# Level spacing for particle splitting: hot holes at the oxide barrier

## The model

**Lecturer:** Take a model p-channel device. A hole reaches the oxide barrier when it has gained an energy $B$, assumed to be 4 eV. Let $x$ be the energy gained so far. Each hole travels in one of two lanes and keeps its lane during the whole climb: lane D at the drain edge, where the field is high, or lane C in the rest of the channel. A hole of lane $i$ at energy $u$ reaches a higher energy $v$ with probability $e^{-(v-u)/\lambda_i}$. The assumed scales are $\lambda_D=$ 0.4 eV and $\lambda_C=$ 0.2 eV, and the assumed share of holes that start in lane D is $w=$ 0.01. All numbers below belong to this model.

**Student:** Then the mean probability of reaching $x$ is

$$S(x)=w\,e^{-x/\lambda_D}+(1-w)\,e^{-x/\lambda_C},$$

and the wanted probability is $P=S(B)=$ 4.56 × 10⁻⁷.

**Lecturer:** Yes. For splitting, place levels $0=x_0<x_1<\dots<x_m=B$. Stage $k$ runs $N$ trials from $x_{k-1}$, and a trial succeeds if it reaches $x_k$. In the first stage the lanes are drawn with shares $w$ and $1-w$. In each later stage every trial copies a hole drawn at random, with replacement, from the successes of the stage before. With $\hat p_k$ the fraction that succeeds, the estimate is $\hat P=\hat p_1\hat p_2\cdots\hat p_m$; if a stage has no success, $\hat P=0$. Every trial costs the same amount $c$, so the work is $mNc$.

## Wrong attempt: the ideal optimum applied to mixed lanes

**Lecturer:** The attempt that you brought is wrong, and so is its answer. Read it out, so that we can find the line that fails.

**Student:** I take the stages as independent, each with success probability $p$, so $P=p^m$. A success count out of $N$ is binomial, hence

$$\frac{\langle\hat p_k^2\rangle}{p^2}=1+\frac{1-p}{pN}.$$

Independence turns the mean of the product into a product of means:

$$\langle\hat P^2\rangle=\prod_{k=1}^m\langle\hat p_k^2\rangle .\tag{1}$$

The relative variance is therefore

$$\frac{\operatorname{Var}\hat P}{P^2}=\Big(1+\frac{1-p}{pN}\Big)^m-1\simeq\frac{m(1-p)}{pN}$$

to first order in $1/N$. I multiply by the work and put $m=\ln P/\ln p$:

$$\frac{\operatorname{Var}\hat P}{P^2}\times\text{work}=c\,(\ln P)^2\,\frac{1-p}{p\,(\ln p)^2}.\tag{2}$$

With $q=-\ln p$ the factor to minimise is $f(q)=(e^q-1)/q^2$, and

$$f'(q)=\frac{e^q}{q^3}\,\big(q-2+2e^{-q}\big).$$

The bracket is zero at $q=0$, falls at first, is convex and grows without bound. It thus has one positive zero, where $f'$ turns from negative to positive. That is the minimum:

$$-\ln p=2(1-p),\qquad p=\text{ 0.203 }.$$

For my device $\ln P/\ln p$ is 9.16, so I take 9 stages. I place the levels so that the mean success probability is the same in each stage, $S(x_k)=P^{k/9}$, which makes it $P^{1/9}=$ 0.197. With $N=$ 100000 trials per stage, my answer is that 9 stages are the optimum and that the relative standard error is 1.91 percent.

**Lecturer:** That answer is the wrong one. The minimisation is correct for the premises with which you began: independent stages, equal success probability, equal particle number and equal cost. The device breaks the first of them.

## The symptom

**Student:** I tuned each stage to the same mean success probability. What could show that the error estimate is false?

**Lecturer:** Count the holes that matter. What share of the arrivals at the barrier comes from lane D?

**Student:** It is $\varphi_D=w\,e^{-B/\lambda_D}/P$, which is 99.6 percent.

**Lecturer:** And how many of your starting trials are in lane D?

**Student:** On average $wN$, so 1000.

**Lecturer:** That number $K$ is itself random, with variance $Nw(1-w)$. I use one property that the mended derivation will prove: for given starting lanes, the mean of $\hat P$ is the average arrival probability of the starters,

$$\langle\hat P\mid K\rangle=\frac KN\,e^{-B/\lambda_D}+\Big(1-\frac KN\Big)e^{-B/\lambda_C}.$$

By the law of total variance, $\operatorname{Var}\hat P$ is at least the variance of this conditional mean. So

$$\frac{\sqrt{\operatorname{Var}\hat P}}{P}\;\ge\;\sqrt{\frac{w(1-w)}{N}}\;\frac{e^{-B/\lambda_D}-e^{-B/\lambda_C}}{P}.$$

**Student:** That gives 3.13 percent. My total error is smaller than the part that comes from drawing the starting lanes.

**Lecturer:** A total variance can't be smaller than one of its parts. That contradiction is the symptom.

## The faulty line

**Student:** I still defend the binomial count. In the first stage each trial, averaged over the lane it draws, succeeds with probability $P^{1/9}$, and the trials are independent.

**Lecturer:** For the first stage taken alone, that is right. The faulty line is (1). Suppose that the first stage happens to pass more D holes than its mean. What happens in the second stage?

**Student:** Its entry list is richer in lane D. A D hole crosses the next gap with a higher probability than a C hole, since $\lambda_D>\lambda_C$. So the second fraction tends to be high as well.

**Lecturer:** And the same holds for the stages after it. The entry list carries the fluctuation upwards, so the fractions are not independent and the mean of the product does not factorise. Equal mean success doesn't repair this. If every entry state at a level has the same success probability, the success count has the same binomial distribution whatever the entry list, and the stages are independent, as (2) assumes.

## The mended derivation

**Student:** How do I get the variance if the stages are coupled?

**Lecturer:** Follow a quantity that knows the future. Let $h_i(x)=e^{-(B-x)/\lambda_i}$ be the probability that a hole of lane $i$ at energy $x$ reaches the barrier. Let $A_k=\hat p_1\cdots\hat p_k$, with $A_0=1$, and define

$$R_k=A_k\times\big(\text{average of }h_i(x_k)\text{ over the successes of stage }k\big),\qquad R_0=P.$$

If there are no successes, $R_k=0$. At the barrier $h_i(B)=1$, so $R_m=\hat P$.

**Student:** What is gained?

**Lecturer:** In stage $k$ let $Z=h_i(x_k)$ for a trial that succeeds and $Z=0$ for one that fails. Then $R_k=A_{k-1}\,\frac1N\sum Z$. For a trial that starts in lane $i$, the mean of $Z$ is

$$e^{-(x_k-x_{k-1})/\lambda_i}\,h_i(x_k)=h_i(x_{k-1}).$$

Hence the mean of $R_k$, given all earlier stages, is $R_{k-1}$. In the first stage, with the starting lanes given, the same line yields the property I used for the symptom.

**Student:** So the steps $R_k-R_{k-1}$ have zero mean given the past, and they are uncorrelated. The variance of $\hat P$ is the sum of their variances.

**Lecturer:** Yes. Given the past, the trials of a stage are independent, so step $k$ has the conditional variance $A_{k-1}^2\operatorname{Var}(Z)/N$. To first order in $1/N$, replace $A_{k-1}$ by its limit $S(x_{k-1})$, and the share of lane $i$ in the entry list by its limit $w_i e^{-x_{k-1}/\lambda_i}/S(x_{k-1})$, with $w_D=w$ and $w_C=1-w$. Then

$$A_{k-1}^2\langle Z^2\rangle\to S(x_{k-1})\sum_i w_i\,e^{-x_k/\lambda_i}\,e^{-2(B-x_k)/\lambda_i}=S(x_{k-1})\,S(2B-x_k),$$

and $A_{k-1}^2\langle Z\rangle^2\to P^2$. The sum over the stages is

$$\frac{\operatorname{Var}\hat P}{P^2}\simeq\frac{V}{N},\qquad V=\sum_{k=1}^m\left[\frac{S(x_{k-1})\,S(2B-x_k)}{P^2}-1\right].\tag{3}$$

**Student:** With a single lane, $S(x)=e^{-x/\lambda}$. The fraction becomes $e^{(x_k-x_{k-1})/\lambda}=1/p$, and each bracket is my $(1-p)/p$.

**Lecturer:** So (3) contains your formula as the case of one entry state. For two lanes, use $\lambda_D=2\lambda_C$ and write $y_k=e^{-x_k/\lambda_D}$. Your levels then follow from a quadratic equation,

$$w\,y_k+(1-w)\,y_k^2=P^{k/m},$$

whose positive root is

$$y_k=\frac{-w+\sqrt{w^2+4(1-w)P^{k/m}}}{2(1-w)}.$$

**Student:** For my 9 stages I get $V=$ 420. My own formula gave 36.6. But (3) is a first-order result. Can I trust it at 100000 trials?

**Lecturer:** Check it with the exact second moments. Let $G_i$ be $A_k$ times the share of lane $i$ among the successes of stage $k$, and let $a=\langle G_D^2\rangle$, $b=\langle G_DG_C\rangle$, $d=\langle G_C^2\rangle$. The lane counts of a stage are multinomial. With $r=y_k/y_{k-1}$, the success probabilities of the lanes are $r$ and $r^2$, and one stage changes the moments to

$$a'=\Big(1-\frac1N\Big)r^2a+\frac{r(a+b)}{N},\qquad b'=\Big(1-\frac1N\Big)r^3b,\qquad d'=\Big(1-\frac1N\Big)r^4d+\frac{r^2(b+d)}{N}.$$

Start from $a=w^2$, $b=w(1-w)$, $d=(1-w)^2$. After the last stage $\langle\hat P^2\rangle=a+2b+d$.

**Student:** The exact relative standard error is 6.48 percent, and (3) gives 6.48 percent. They agree within one percent of their value.

Compared with my claim of independent stages, the $V$ from (3) is far larger over a wide range of the starting share $w$, and the two come together only towards the ends, where a single lane dominates. Both are plotted for 9 stages, with the levels reset at each $w$ to equal mean success, and with $B=$ 4 eV, $\lambda_D=$ 0.4 eV and $\lambda_C=$ 0.2 eV held fixed. The vertical line marks my device, $w=$ 0.01.

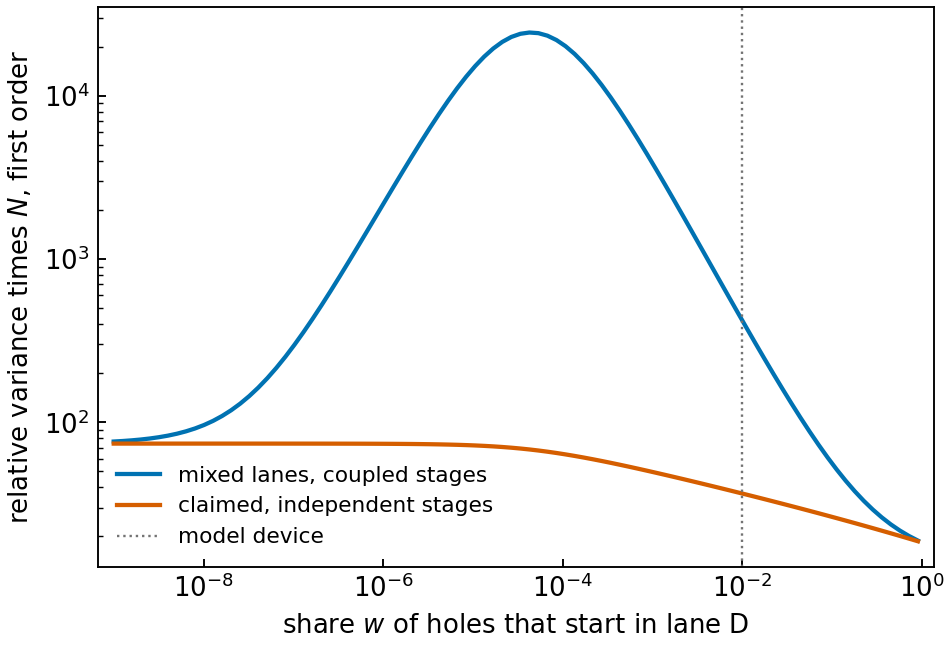

## Is the spacing still the optimum?

**Student:** Suppose I accept the larger variance. The best spacing could still be the one I chose.

**Lecturer:** Compare the product $mV$, which is relative variance times work in units of $c$. Keep your rule of equal mean success and change the number of stages.

| Stages $m$ | Mean success per stage | $mV$ |
|---|---|---|
| 4 | 0.0260 | 3316 |
| 5 | 0.0539 | 3047 |
| 6 | 0.0877 | 3070 |
| 9 | 0.197 | 3776 |

**Student:** Of these four ladders the one with 5 stages has the smallest product, and its mean success is far below 0.203. So my 9 stages are not the optimum. Is the ideal value useless here?

**Lecturer:** It returns once its premise is restored. Give each lane its own ladder. Inside one lane all entry states at a level are alike, and the stages are independent. The lane probabilities are $P_i=e^{-B/\lambda_i}$, and since $w$ is known, the estimate is

$$\hat P=w\hat P_D+(1-w)\hat P_C.$$

**Student:** Then I have two particle numbers to choose, $N_D$ and $N_C$.

**Lecturer:** Let both ladders have the same success probability $p$ per stage, with $m_i=\ln P_i/\ln p$ stages, and let $\varphi_i=w_iP_i/P$ be the share of lane $i$ in the arrivals. To first order,

$$\frac{\operatorname{Var}\hat P}{P^2}=\frac{1-p}{p}\sum_i\frac{\varphi_i^2m_i}{N_i},\qquad \text{work}=c\sum_i m_iN_i .$$

By the Cauchy–Schwarz inequality the product of the two sums is at least $\big(\sum_i\varphi_im_i\big)^2$, with equality for $N_i\propto\varphi_i$. So the best allocation gives

$$\frac{\operatorname{Var}\hat P}{P^2}\times\text{work}=c\,\Big(\sum_i\varphi_i\ln P_i\Big)^2\,\frac{1-p}{p\,(\ln p)^2}.\tag{4}$$

**Student:** The factor that depends on $p$ is the one in (2). With $m_i$ treated as continuous, the minimum is again at $-\ln p=2(1-p)$.

**Lecturer:** And $\ln P$ has been replaced by the mean of $\ln P_i$, weighted with the arrival shares. Now choose whole numbers.

**Student:** For lane D, $\ln P_D/\ln p$ at the optimum is 6.28, so I take 6 stages. Lane C has half the energy scale, so 12 stages give it the same success probability, 0.189. Both ladders have equal energy steps within their lane.

## The size of the error

**Lecturer:** Put the results side by side, at the work of your first plan, which was 9 stages of 100000 trials.

| Plan | Relative standard error, percent |
|---|---|
| Mixed lanes, 9 stages, as claimed (wrong) | 1.91 |
| Mixed lanes, 9 stages, exact moments | 6.48 |
| Separate lanes, 6 and 12 stages, from (4) | 1.32 |

**Student:** The separate ladders use $N_D=$ 1.49 × 10⁵ and $N_C=$ 668 trials per stage, rounded. My claimed error was too small by a factor of 3.39.

**Lecturer:** In work the gap is wider, because to first order the variance falls as one over the work. To reach the error you claimed, your mixed ladder needs 11.5 times the work you planned. And for the same small error, to first order, the mixed ladder costs 24.2 times as much as the separate ladders.

**Student:** So before I use $p=$ 0.203, I check that holes entering the same level have the same chance of reaching the next one. If the chance depends on a lane that they keep, I split by lane first and apply the optimum inside each lane.